**Steady heat source of a bipolar semiconductor: two derivations**

**1. Statement and conventions**

Electrons and holes share the local temperature T of the lattice. Jn and Jp are their conventional electric current densities, q > 0 is the elementary charge, and n, p, μn, μp are the densities and mobilities. The quasi-Fermi potentials φn and φp are tied to the quasi-Fermi energies by Fn = −qφn and Fp = −qφp, so φp > φn means that the product np exceeds its equilibrium value. R is the net recombination rate per volume. The material is isotropic, no magnetic field acts, and no light is emitted or absorbed.

Carrier conservation in steady state reads

∇·Jn = qR,  ∇·Jp = −qR.  (1)

The thermopowers Pn and Pp carry their sign and are defined, with i = n or p, by

Ji = −σi(∇φi + Pi∇T),  σn = qμn n,  σp = qμp p.  (2)

For the nondegenerate carriers of section 5, Pn < 0 < Pp. Let κ be the thermal conductivity of lattice and carriers together, taken at Jn = Jp = 0. The heat source H is defined by the steady heat equation

−∇·(κ∇T) = H.  (3)

The result to be derived is

H = Jn²/(qμn n) + Jp²/(qμp p) + qR[φp − φn + T(Pp − Pn)] − T(Jn·∇Pn + Jp·∇Pp).  (4)

The square of a vector is its scalar product with itself. ∇Pi is the full spatial gradient, which includes the change of Pi through T, composition and carrier density.

**2. Route 1: the total energy flux**

*Splitting the flux.* In local equilibrium, and at a steady electrostatic potential, a change of energy density is T times the change of entropy density plus the electrochemical energy of the added carriers. An added electron brings −qφn and an added hole brings qφp. Their particle fluxes are −Jn/q and Jp/q. The energy flux Ju is therefore

Ju = Jq + φnJn + φpJp,  Jq = T Js,  (5)

where Js is the entropy flux and Jq the heat flux.

*Finding the forces.* Energy conservation in steady state is ∇·Ju = 0. Taking the divergence of Js = (Ju − φnJn − φpJp)/T and using (1) gives the entropy production

∇·Js = Jq·∇(1/T) − (Jn·∇φn + Jp·∇φp)/T + qR(φp − φn)/T.  (6)

The force conjugate to Ji is −∇φi/T, and the force conjugate to Jq is ∇(1/T) = −∇T/T². In an isotropic medium the scalar rate R does not couple linearly to these vectors. Without drag between electrons and holes, the linear laws are

Ji = −Li∇φi/T − Mi∇T/T²,  (7)

Jq = −Mn∇φn/T − Mp∇φp/T − N∇T/T².  (8)

The same coefficient Mi stands in both laws by Onsager reciprocity.

*Eliminating the potentials.* Comparison of (7) with (2) gives σi = Li/T and Pi = Mi/(T Li). Solving (7) for the force gives −∇φi/T = (Ji + Mi∇T/T²)/Li. Inserted in (8), this yields

Jq = T Pn Jn + T Pp Jp − κ∇T,  κ = (N − Mn²/Ln − Mp²/Lp)/T².  (9)

The heat carried per unit charge is thus T Pi, which is the Kelvin relation for each carrier type.

*Taking the divergence.* Equations (5) and (9) give

Ju = −κ∇T + (φn + T Pn)Jn + (φp + T Pp)Jp.  (10)

With ∇·Ju = 0 and definition (3),

H = −∇·[(φn + T Pn)Jn + (φp + T Pp)Jp].  (11)

The product rule separates each term into a gradient part and a divergence part. The electron part is

−Jn·(∇φn + Pn∇T) − T Jn·∇Pn − (φn + T Pn)∇·Jn.

By (2) its first term is Jn²/σn, and by (1) its last term is −qR(φn + T Pn). The hole part is likewise

Jp²/σp − T Jp·∇Pp + qR(φp + T Pp),

where the last sign is positive because ∇·Jp = −qR. The sum of the two parts is (4).

**3. Route 2: an entropy count with the Boltzmann equation**

This route follows electrons in both bands and computes the heat that their collisions deliver to the lattice. It uses neither the energy flux (10) nor reciprocity.

*Balance law.* Let i = n label the conduction band and i = p the valence band. An electron in state k has energy E(r,k), including its electrostatic energy, velocity v = ∇ₖE/ħ and occupation f. The steady Boltzmann equation is

v·∇f − (1/ħ)∇E·∇ₖf = C,  (12)

where C is the rate of change of f by collisions and recombination. Angle brackets ⟨…⟩ denote the sum over k and spin per volume, within one band. Multiply (12) by g′(f) for a smooth function g. Since ∇·v = ∇ₖ·∇E/ħ, the left side is ∇·(v g) minus a total k-divergence, whose sum over the Brillouin zone vanishes. Hence

∇·⟨v g(f)⟩ = ⟨g′(f) C⟩.  (13)

The choice g = f gives particle conservation. Recombination moves electrons from the conduction to the valence band, so ⟨C⟩ = −R in the former and +R in the latter. A full band carries no current, so the hole current is the current of the valence electrons. With Ji = −q⟨v f⟩, both parts of (1) follow.

*First-order occupation.* Each band is close to

f₀ = 1/{exp[(E − Fi)/(kB T)] + 1}.

Gradients count as first order. Equation (1) then makes R second order, while φp − φn may be large. The part of f that is odd in k is f₁, of first order, and the even correction to f₀ is of second order. Collisions relax the odd part with a time τ(E), so the odd part of C is −f₁/τ. With w = −∂f₀/∂E = f₀(1 − f₀)/(kB T), inserting f₀ on the left of (12) gives

f₁ = τ w v·[q∇φi − (E − Fi)∇T/T].  (14)

Define for each band the moments Kₘ = ⟨τ w vₓ²(E − Fi)ᵐ⟩ with m = 0, 1, 2. The current −q⟨v f₁⟩ has the form (2) with

σi = q²K₀,  Pi = −K₁/(qT K₀).  (15)

*Entropy flux.* The entropy of an occupation f is s(f) = −kB[f ln f + (1 − f) ln(1 − f)]. Its derivatives at f₀ are s′ = (E − Fi)/T and s″ = −kB/[f₀(1 − f₀)] = −1/(wT). To first order the entropy flux of a band is ⟨v(E − Fi)f₁⟩/T. Inserting (14) and eliminating ∇φi with (2) gives

Jsi = (qK₁∇φi − K₂∇T/T)/T = Pi Ji − κi∇T/T,  κi = (K₂ − K₁²/K₀)/T.  (16)

*Entropy production by scattering.* For g = s, the right side of (13) is, to second order,

⟨(E − Fi)C⟩/T + ⟨f₁²/(τ w T)⟩.  (17)

The remaining products either are odd in k and sum to zero, or are of higher order. With (14), the second term of (17) times T is

q²K₀(∇φi)² − 2qK₁∇φi·∇T/T + K₂(∇T)²/T² = Ji²/σi + κi(∇T)²/T.  (18)

The last form follows by completing the square with (15).

*Heat delivered to the lattice.* No light leaves, and traps hold a steady charge and energy. The energy that electrons lose in collisions therefore enters the lattice at the rate Q = −Σi⟨E C⟩. Summed over both bands, with the values of ⟨C⟩ found above,

Σi⟨(E − Fi)C⟩ = −Q + R(Fn − Fp) = −Q + qR(φp − φn).  (19)

Multiply (13) for g = s by T, sum over bands, and insert (16), (18) and (19). On the left,

−T∇·(κi∇T/T) = −∇·(κi∇T) + κi(∇T)²/T.

The terms in (∇T)² cancel against those of (18), and

Q = Σi Ji²/σi + qR(φp − φn) − T Σi ∇·(Pi Ji) + Σi ∇·(κi∇T).  (20)

The lattice conducts heat with conductivity κL, so its steady balance is −∇·(κL∇T) = Q. Setting κ = κL + κn + κp moves the last sum of (20) to the left side and leaves

H = Σi Ji²/σi + qR(φp − φn) − T Σi ∇·(Pi Ji).  (21)

By (1), Σi ∇·(Pi Ji) = Jn·∇Pn + Jp·∇Pp − qR(Pp − Pn). Inserting this in (21) gives (4).

**4. What each route assumes**

Both routes assume a steady state, an isotropic medium without magnetic field, one temperature for carriers and lattice, a quasi-Fermi potential for each band, no drag between electrons and holes, and no exchange of light.

Route 1 adds local thermodynamic equilibrium, conservation of the total energy, linear laws for the fluxes and Onsager reciprocity. It uses no band structure, no carrier statistics and no scattering mechanism.

Route 2 adds semiclassical electrons with E(k) = E(−k), Fermi–Dirac occupation to lowest order, a relaxation time τ(E) for the odd part of f, recombination even in k, and phonons whose flow does not drag the carriers. It conserves energy in the exchange between carriers and lattice. Reciprocity is an outcome here: the moment K₁ sets both the thermopower in (15) and the entropy carried by the current in (16).

**5. Application: a forward-biased silicon p-n diode**

*Integrated heat.* Take a one-dimensional diode with its p contact at x = 0 and its n contact at x = L. A current density J > 0 flows towards +x. At each contact φn = φp, with the value V at x = 0 and zero at x = L. Both contacts are at temperature T, and the minority current vanishes there. Integrating (11) leaves the end values:

∫H dx = J[V + T(Pp(0) − Pn(L))].  (22)

The heat released inside the semiconductor exceeds the electrical input JV when Pp(0) > Pn(L). The contacts supply the difference. Let both metals have thermopower Pm. With φ continuous, the step in heat flux requires an absorption of JT(Pp(0) − Pm) at the p contact and JT(Pm − Pn(L)) at the n contact. Their sum is JT(Pp(0) − Pn(L)), and the net heat of diode and contacts is JV.

*Thermopowers.* The model assumes parabolic bands, Boltzmann statistics and τ ∝ ε^(−1/2), where ε is the kinetic energy of the carrier. The density of states varies as ε^(1/2) and the mean of vₓ² as ε, so the weight in K₀ is ε exp[−ε/(kB T)]. The mean of ε under this weight is 2kB T. With the band edges Ec and Ev, equation (15) gives

Pn = −(kB/q)[2 + (Ec − Fn)/(kB T)],  Pp = (kB/q)[2 + (Fp − Ev)/(kB T)].  (23)

The bracket in the recombination term of (4), multiplied by q, becomes

q(φp − φn) + qT(Pp − Pn) = Eg + 4kB T,  (24)

where Eg = Ec − Ev. In this model the recombination term per pair does not depend on the bias. With the compiled silicon gap of 1.12 eV at 300 K (Wing 2021), it is 1.22 eV at 300 K.

*Heat balance.* The temperature is now taken as uniform at 300 K, with V = 0.7 V and J = 100 A/cm². The assumed distances from quasi-Fermi energy to majority band edge are Ec − Fn = 0.15 eV at the n contact and Fp − Ev = 0.17 eV at the p contact. These give Pn(L) = −0.672 mV/K and Pp(0) = 0.739 mV/K.

The built-in voltage Vbi follows from qVbi = Eg − (Ec − Fn) − (Fp − Ev), with the two distances taken at their contacts, and is 0.800 V. Equations (22) and (23) combine to

∫H dx = J[(Eg + 4kB T)/q − (Vbi − V)].  (25)

The electron current grows from zero to J across the diode, so ∫qR dx = J. The first term of (25) is therefore the integrated recombination term. The second is the sum of the Joule and thermopower-gradient terms. It is negative for V < Vbi. Since the Joule terms cannot be negative, the thermopower-gradient term absorbs heat on balance.

The split of the integrated heat in (25) is plotted against the bias V, with each heat per area divided by J, at T = 300 K, Eg = 1.12 eV, Ec − Fn = 0.15 eV at the n contact and Fp − Ev = 0.17 eV at the p contact. The recombination term stays constant, and the total inside the semiconductor rises towards it as V approaches Vbi. The net heat of diode and contacts lies below this total by the same amount at every bias, which is the heat absorbed at the contacts.

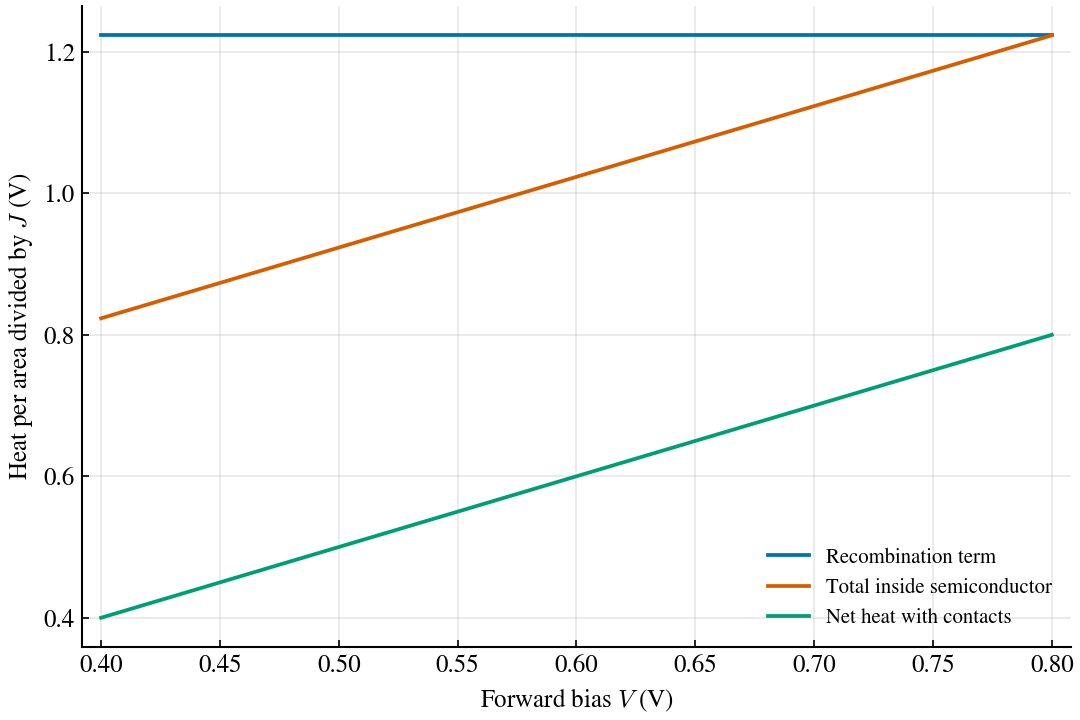

| Contribution in the model | Heat per area (W/cm²) |
|---|---|
| Recombination term | 122 |
| Joule and thermopower-gradient terms | −10 |
| Total inside the semiconductor | 112 |
| Heat released at the contacts | −42.3 |
| Net heat, equal to JV | 70 |

The negative contact entry is heat absorbed there. Leaving out the thermopowers in (22) would place the whole of JV inside the semiconductor and remove the heat exchange at the contacts.